# Reservoir width of a silicon-to-germanium junction

**Student:** A gold-catalysed wire is growing, the silicon precursor is switched off, and the germanium precursor is on. Why should the solid not change composition at one sharp plane?

**Lecturer:** Because the precursor feeds the droplet, and the droplet feeds the solid. Silicon atoms already dissolved in the droplet can still enter the wire after their supply has stopped. Counting them as they leave, with a rule for how silicon divides between liquid and solid, gives the decay length of the junction's dilute tail.

**Student:** Then what exactly do we count, and under which premises?

**Lecturer:** Let the wire be a cylinder of radius $R$ with a flat growth front of area $A=\pi R^2$. Let $z$ be the length of solid grown since a chosen plane $z=0$. The premises are these:

1. The droplet remains a hemisphere whose base is the growth front. The liquid has a constant atomic density $c_L$, counting gold, silicon and germanium together.
2. The solid has a constant atomic density $c_S$.
3. The liquid is well mixed, so one silicon atomic fraction $x_l$ describes all of it.
4. The solid formed at each instant has the silicon atomic fraction $x_s=k x_l$, with constant $k>0$.
5. For $z>0$ no silicon enters the droplet, and silicon leaves it through the growth front alone.
6. Atoms in the solid stay where they were deposited, and nothing is deposited on the sidewall.

**Student:** Premise 4 worries me. If the wire was pure silicon before the switch, is silicon a dilute component at all?

**Lecturer:** Not at the switch. So we put $z=0$ at a later plane, where the silicon fraction has fallen to a small value $x_s(0)$. The linear partition law is assumed from that plane onward. The result describes the dilute tail of the junction, and $z$ is measured from that plane, not from the moment the valve closed.

**Student:** Can $k$ exceed 1? That would make the solid richer in silicon than the liquid.

**Lecturer:** It can, because the liquid fraction counts gold as well. Take a simple case in which gold stays in the liquid, and silicon and germanium enter the solid in proportion to their numbers in the liquid. Let $g$ be the combined atomic fraction of silicon and germanium in the liquid. Then

$$x_s=\frac{x_l}{g},\qquad k=\frac1g .$$

Since gold is present, $g<1$ and hence $k>1$. The derivation below needs the constancy of $k$, not this particular origin.

## The balance

**Student:** Fine. How many atoms does the droplet hold?

**Lecturer:** Slice the hemisphere parallel to its base. At height $y$ the slice has radius $\sqrt{R^2-y^2}$, so the volume is

$$V=\int_0^R \pi\,(R^2-y^2)\,dy=\pi\left(R^3-\frac{R^3}{3}\right)=\frac{2\pi R^3}{3}.$$

The total number of atoms in the liquid is $N_L=c_LV$, and the number of silicon atoms is $N_Lx_l$.

**Student:** But each new layer of solid takes atoms out of the liquid. Shouldn't $N_L$ fall?

**Lecturer:** Let us check. Let $F$ be the rate at which germanium atoms enter the droplet, and let $v=dz/dt>0$ be the growth speed. The solid takes up $J=c_SAv$ atoms per unit time, so

$$\frac{dN_L}{dt}=F-J .$$

Premise 1 fixes both $V$ and $c_L$, so $N_L$ is constant and $F=J$. Germanium from the gas replaces every atom lost to the solid, whether that atom was silicon or germanium.

**Student:** Does this replacement matter for silicon? The incoming atoms are germanium.

**Lecturer:** It matters because $x_l$ is a fraction of all the atoms in the liquid. Silicon leaves at the rate $Jx_s=kJx_l$, and none arrives. Therefore

$$\frac{d(N_Lx_l)}{dt}=-kJx_l .$$

Expand the left side with the product rule and insert the total balance:

$$N_L\frac{dx_l}{dt}=-kJx_l-(F-J)x_l .$$

With $F=J$ the last term vanishes and the factor $k$ remains. With no germanium feed, $F=0$, the right side would be $-(k-1)Jx_l$ instead. The steady droplet is what selects $k$ over $k-1$.

**Student:** So if I grow more slowly, does the junction get sharper?

**Lecturer:** Not under these premises. Use $dx_l/dt=v\,dx_l/dz$ and $J=c_SAv$:

$$N_Lv\frac{dx_l}{dz}=-k c_SAv\,x_l .$$

The speed is positive, so it cancels, even if it varies with time:

$$\frac{dx_l}{dz}=-\frac{k c_SA}{c_LV}\,x_l .$$

A change of speed at fixed $k$, $R$, $c_L$ and $c_S$ changes how long the junction takes to grow, but not its profile in $z$.

## The profile and its width

**Student:** The coefficient must be an inverse length. Is that the width?

**Lecturer:** Its reciprocal is. Define

$$w=\frac{c_LV}{k c_SA}
=\frac{c_L}{k c_S}\,\frac{2\pi R^3/3}{\pi R^2}
=\frac{2R\,c_L}{3k\,c_S}.$$

Separate the variables and integrate from the plane $z=0$:

$$\int_{x_l(0)}^{x_l(z)}\frac{dx}{x}=-\int_0^z\frac{dz'}{w},
\qquad
\ln\frac{x_l(z)}{x_l(0)}=-\frac zw .$$

Hence $x_l(z)=x_l(0)e^{-z/w}$. Multiplying by the constant $k$ gives the composition of the solid:

$$\boxed{x_s(z)=x_s(0)\,e^{-z/w},\qquad w=\frac{2R\,c_L}{3k\,c_S}}$$

**Student:** I distrust the position of $k$. A larger $k$ puts more silicon into the solid. Shouldn't that lengthen the tail?

**Lecturer:** Hold the initial liquid fraction fixed. A larger $k$ then gives a higher silicon fraction at the start of the tail, but it also empties the reservoir over a shorter length. The total settles the matter. The number of silicon atoms in the whole tail is

$$\int_0^\infty c_SA\,k x_l(0)e^{-z/w}\,dz
=c_SA\,k x_l(0)\,w=c_LV\,x_l(0).$$

This is the number that was in the droplet at $z=0$. The partition coefficient has cancelled from the total, as conservation of silicon requires.

**Student:** And if I want the distance between two compositions rather than a decay length?

**Lecturer:** Take a starting fraction $x_i=x_s(0)$ and a lower target fraction $x_f$. Solving the profile for $z$ gives

$$L=w\ln\frac{x_i}{x_f}.$$

The width $w$ is the distance over which the silicon fraction falls by a factor $e$. Both $w$ and $L$ are proportional to $R$ when $k$, $c_L$, $c_S$ and the two fractions are fixed, because the reservoir grows as $R^3$ and the growth front as $R^2$.

## A numerical wire

**Student:** Put numbers in. How long is the silicon tail in a germanium segment?

**Lecturer:** Take a model gold-catalysed wire of radius 20 nm. Its parameters are an assumed liquid atomic density of 5.5 × 10²² cm⁻³, an assumed solid atomic density of 4.5 × 10²² cm⁻³ and an assumed partition coefficient of 3. Then

$$w=\frac{2R\,c_L}{3k\,c_S}$$

gives a reservoir width of 5.43 nm.

**Student:** Where does the tail begin and end?

**Lecturer:** Choose $z=0$ where the solid contains 5 % silicon, and ask where it contains 0.5 %. The formula for $L$ gives 12.5 nm of further growth.

**Student:** Can we check that against the number of atoms in the droplet?

**Lecturer:** Yes. At $z=0$ the liquid silicon fraction is $x_i/k$, which is 1.67 %. The hemisphere holds 9.22 × 10⁵ atoms in total, so 1.54 × 10⁴ of them are silicon. Integrating the silicon content of the solid over the whole tail returns the same number.

Does a larger $k$ lengthen the silicon tail? The plot shows $x_s(z)$ for three values of $k$, with the radius held at 20 nm, the liquid silicon fraction at $z=0$ held at 1.67 % and both atomic densities unchanged. A larger $k$ starts the tail higher but makes it fall faster, so the curves cross, while the area under each complete tail is the same.

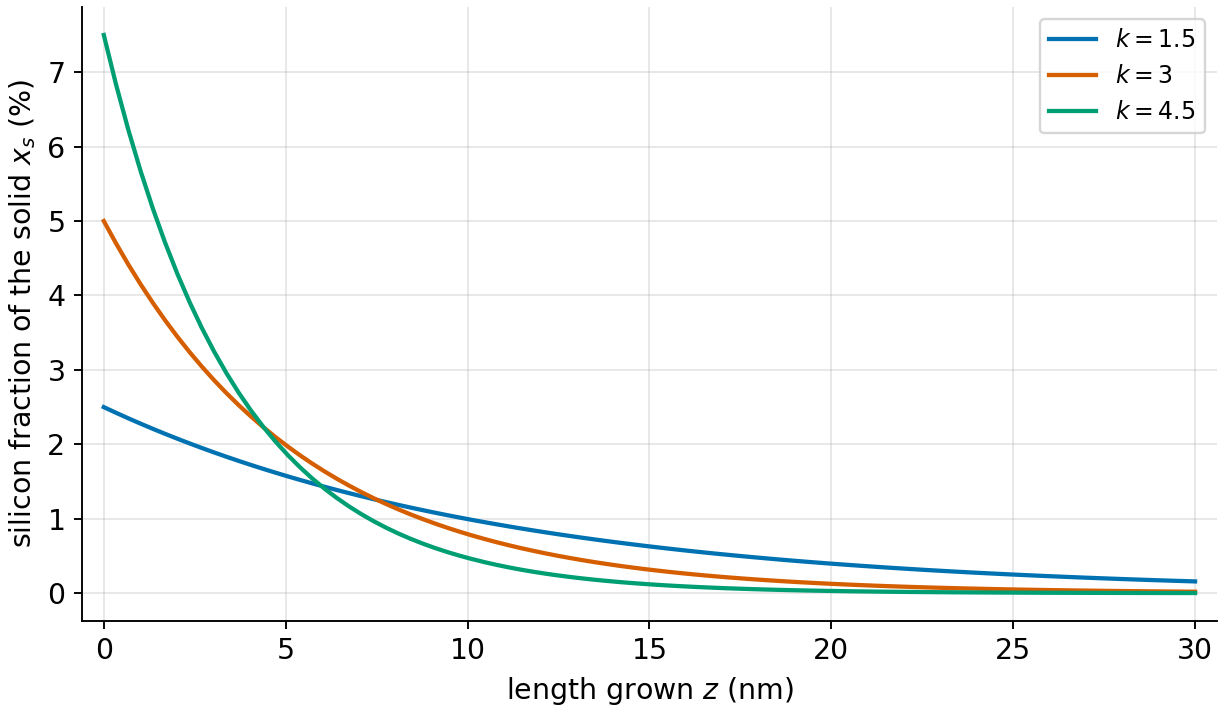

**Student:** So the width I should quote for this model wire is 5.43 nm, and the distance between the two chosen compositions is 12.5 nm.

**Lecturer:** Yes. Both lengths follow from the silicon stored in the droplet after its supply has ended.